# Current crowding around a hemispherical bubble on a flat cathode

**Result.** An insulating hemisphere of radius $R$ sits with its flat face on a large plane cathode. Under primary current distribution, the cathodic current density at distance $r>R$ from the centre of that face is

$$i(r)=i_0\left(1+\frac{R^3}{2r^3}\right),$$

where $i_0$ is the current density far from the bubble. The rim carries $\tfrac32 i_0$, and the excess over $i_0$, integrated over the cathode outside the bubble, equals the blocked current $\pi R^2 i_0$.

The comments below take the phrases of this statement in turn. The setting is a hydrogen bubble on the cathode of a trivalent chromium bath, modelled as a hemisphere at one instant.

## Comment 1, on "primary current distribution"

The cathode is the plane $z=0$ and the electrolyte fills $z>0$, $r>R$, with the origin at the centre of the bubble's flat face. The angle $\theta$ is measured from the $z$ axis. The electrolyte has uniform conductivity $\kappa$ and obeys Ohm's law, $\mathbf j=-\kappa\nabla\phi$. The potential $\phi$ is counted from its value in the electrolyte next to the cathode. Current entering the cathode counts as positive, so

$$i=\kappa\left.\frac{\partial\phi}{\partial z}\right|_{z=0},\qquad G\equiv\frac{i_0}{\kappa}.$$

The phrase then stands for five premises:

1. Charge is conserved in the electrolyte: $\nabla^2\phi=0$.
2. The cathode is an equipotential: $\phi=0$ on $z=0$, $r>R$.
3. No current crosses the bubble surface: $\partial\phi/\partial r=0$ on $r=R$, $z>0$.
4. The disturbance $v=\phi-Gz$ tends to zero far away, and so does $r|\nabla v|$.
5. $\nabla\phi$ is continuous up to the boundary, rim included.

## Comment 2, on "hemisphere": first derivation, by reflection and surface harmonics

**Remove the plane.** Continue the potential below the cathode by

$$\phi(x,y,-z)=-\phi(x,y,z).$$

Since $\phi=0$ on the plane, the Schwarz reflection principle makes the continued function harmonic everywhere in $r>R$. Its radial derivative vanishes on the lower half of the sphere as well, because reflection changes only the sign of $\phi$ and leaves $r$ alone. Its gradient is continuous across the plane: the tangential components vanish there, and the normal component is even in $z$. The hemisphere on a cathode has become a full insulating sphere in the field $Gz$.

**Project the disturbance.** The function $v=\phi-Gz$ is harmonic in $r>R$. For each surface harmonic $Y_{lm}$ define

$$c_{lm}(r)=\int v\,Y_{lm}^*\,d\Omega .$$

The angular part of $r^2\nabla^2$ is self-adjoint on the sphere and has eigenvalue $-l(l+1)$ on $Y_{lm}$. Projecting $r^2\nabla^2v=0$ therefore gives

$$\frac{d}{dr}\left(r^2\frac{dc_{lm}}{dr}\right)=l(l+1)\,c_{lm},\qquad c_{lm}=A_{lm}r^{l}+B_{lm}r^{-l-1}.$$

Because $v\to0$ at large $r$, every $A_{lm}$ is zero, including the constant $A_{00}$.

**Use the bubble surface.** Premise 3 reads

$$\left.\frac{\partial v}{\partial r}\right|_{r=R}=-G\cos\theta .$$

The right side contains the harmonic $l=1$, $m=0$ and no other. For every other pair $(l,m)$ the condition is $-(l+1)B_{lm}R^{-l-2}=0$, and since $l+1\neq0$, $B_{lm}=0$. The remaining part has the form $v=B\cos\theta/r^2$, with

$$-\frac{2B}{R^3}=-G\quad\Rightarrow\quad B=\frac{GR^3}{2}.$$

The surface harmonics are complete, so nothing else is left in $v$:

$$\phi=G\cos\theta\left(r+\frac{R^3}{2r^2}\right)=Gz\left(1+\frac{R^3}{2r^3}\right).$$

**Read off the current.** Write $\phi=zF(r)$. Then $\partial\phi/\partial z=F+z^2F'(r)/r$, and the second term vanishes at $z=0$. Hence $i=\kappa F(r)$, which is the stated law.

## Comment 3, on "insulating": second derivation, by turning the flux condition into a potential condition

This route stays in the half-space and expands nothing. It works with

$$w=\mathbf x\cdot\nabla\phi=r\frac{\partial\phi}{\partial r}.$$

**$w$ is harmonic.** Direct differentiation gives

$$\nabla^2(\mathbf x\cdot\nabla\phi)=2\nabla^2\phi+\mathbf x\cdot\nabla(\nabla^2\phi)=0 .$$

**$w$ vanishes on the whole boundary.** On the bubble, $\partial\phi/\partial r=0$. On the cathode, the vector $\mathbf x$ lies in the plane, so $w$ is $r$ times a derivative of $\phi$ along an equipotential, which is zero. By premise 5 these zeros extend to the rim. Far away, $w-Gz=r\,\partial v/\partial r\to0$ by premise 4.

**Find $w$ by inversion.** The Kelvin transform states that if $h(\mathbf x)$ is harmonic, so is $(R/r)\,h(R^2\mathbf x/r^2)$ away from the origin. Applied to $h=Gz$ it yields $GR^3z/r^3$. This function equals $Gz$ on $r=R$, vanishes on $z=0$ and tends to zero far away. The combination

$$Gz\left(1-\frac{R^3}{r^3}\right)$$

therefore has the boundary values and the far field required of $w$.

The difference $D$ between $w$ and this combination is harmonic, zero on the boundary and tends to zero far away. In the part of the electrolyte inside a large hemisphere, the maximum principle bounds $|D|$ by its largest value on that hemisphere. Letting the hemisphere grow gives $D=0$, so

$$\frac{\partial\phi}{\partial r}=\frac{w}{r}=G\cos\theta\left(1-\frac{R^3}{r^3}\right).$$

**Integrate inward along a ray.** Subtracting $G\cos\theta$ leaves $\partial v/\partial r=-G\cos\theta\,R^3/r^3$. With $v=0$ at infinity,

$$v(r,\theta)=\int_r^\infty G\cos\theta\,\frac{R^3}{s^3}\,ds=\frac{GR^3\cos\theta}{2r^2}.$$

Thus $\phi=Gz\,[1+R^3/(2r^3)]$. On the cathode $z=r\cos\theta$ vanishes, and the derivative normal to the plane is

$$\left.\frac{\partial\phi}{\partial z}\right|_{z=0}=G\left(1+\frac{R^3}{2r^3}\right).$$

Multiplication by $\kappa$ gives $i(r)$ again. The factor $\tfrac12$ comes here from the integral of $s^{-3}$; in the first route it came from the slope of $r^{-2}$ at the bubble surface.

## Comment 4, on "equals the blocked current"

Up to a radius $\rho>R$ the excess current is

$$\int_R^\rho \frac{i_0R^3}{2r^3}\,2\pi r\,dr=\pi R^2i_0\left(1-\frac R\rho\right),$$

and $\rho\to\infty$ gives $\pi R^2i_0$.

An independent balance uses the current that crosses a hemisphere of radius $\rho$ towards the cathode:

$$\int_0^{\pi/2}\kappa\frac{\partial\phi}{\partial r}\,2\pi\rho^2\sin\theta\,d\theta=\pi i_0\left(\rho^2-\frac{R^3}{\rho}\right).$$

The cathode ring between $R$ and $\rho$ receives $\pi i_0(\rho^2-R^2)$ from the uniform part and $\pi R^2i_0(1-R/\rho)$ from the excess. Their sum is the same expression. Compared with a bare disc of radius $\rho$, the current is short by $\pi i_0R^3/\rho$, which vanishes as $\rho$ grows.

## Comment 5, on the size of the disturbed region

Take a bubble of radius 50 µm and a far current density of 1000 A/m². The model gives 1500 A/m² at the rim and a blocked current of 7.85 µA.

| $r$ (µm) | $i/i_0$ | share of the excess collected within $r$ |
|---|---|---|
| 50 | 1.50 | 0 |
| 75 | 1.15 | 0.333 |
| 100 | 1.06 | 0.500 |
| 200 | 1.01 | 0.750 |

The two columns define two different ranges. The relative excess $R^3/(2r^3)$ falls to a chosen value $\delta$ at $r=R(2\delta)^{-1/3}$. A share $f$ of the displaced current is collected within $r=R/(1-f)$. For $\delta=$ 0.01 the first radius is 184 µm; for $f=$ 0.95 the second is 1000 µm. The second is the larger: a small excess density spread over a wide ring still carries part of the displaced current.

The plot below shows, for $R=$ 50 µm, the relative excess density $R^3/(2r^3)$ and the share $R/r$ of the displaced current that is collected beyond $r$. On the logarithmic axes both are straight lines, and the density falls much more steeply than the remaining share. The vertical lines mark the two radii, where the density has dropped to $\delta=$ 0.01 and the remaining share to $1-f=$ 0.05.

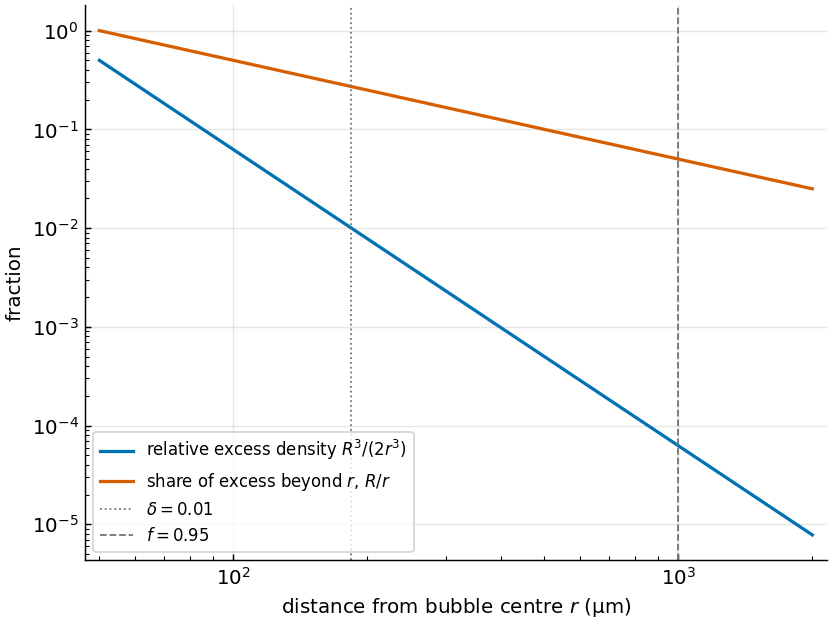

## Comment 6, on "equipotential"

Premise 2 requires the electrolyte potential to be uniform along the cathode. Suppose instead that the interface has a linear resistance $\varrho$ per unit area, defined as potential drop divided by current density. With $\phi$ now counted from the value it would have at zero interfacial drop, the cathode condition becomes $\phi=\varrho\kappa\,\partial\phi/\partial z$. In the scaled quantities $Z=z/R$ and $\Phi=\phi/(GR)$ it reads

$$\Phi=W\frac{\partial\Phi}{\partial Z},\qquad W=\frac{\kappa\varrho}{R}.$$

The law for $i(r)$ belongs to $W=0$. For a model bath with an assumed conductivity of 10 S/m and the bubble above, $W$ reaches 1 at $\varrho=$ 0.0500 Ω cm². At fixed $\kappa$ and $\varrho$, a smaller bubble has a larger $W$ and so lies further from the primary case.

## Comment 7, on reading the result as deposit thickness

Let the reduction of Cr(III) to metal take a fraction $\eta$ of the current, and let the deposit have molar volume $V_m$. Faraday's law with three electrons per atom gives the growth rate

$$\frac{dh}{dt}=\frac{\eta V_m\,i(r)}{3F},$$

where $F$ is the Faraday constant. If $\eta$ and $V_m$ are uniform along the cathode, the initial growth rate at the rim is $\tfrac32$ of its far value, while the covered disc receives no deposit. The word "initial" is needed because the derivations use a flat cathode.

## What each route assumes

**Both routes** assume uniform conductivity, a flat equipotential cathode, an insulating hemisphere centred in the cathode plane, a uniform field far away and a current density continuous up to the rim. The cathode and the electrolyte extend without limit, and no second bubble is present.

**The first route** also uses:

- the reflection principle, which needs the flat equipotential plane; the hemisphere and its mirror image then form a full sphere;
- the completeness of the surface harmonics;
- the decay of $v$, but not the separate decay of $r|\nabla v|$.

**The second route** also uses:

- a position vector that is normal to the bubble and tangent to the cathode, so that one function $w$ vanishes on both;
- the Kelvin transform and the maximum principle;
- the decay of $r|\nabla v|$ to fix $w$, and the decay of $v$ to fix the constant of the radial integration.

It needs neither reflection nor a series. Neither route presupposes axial symmetry: the first obtains it from the vanishing coefficients, the second from the uniqueness of $w$.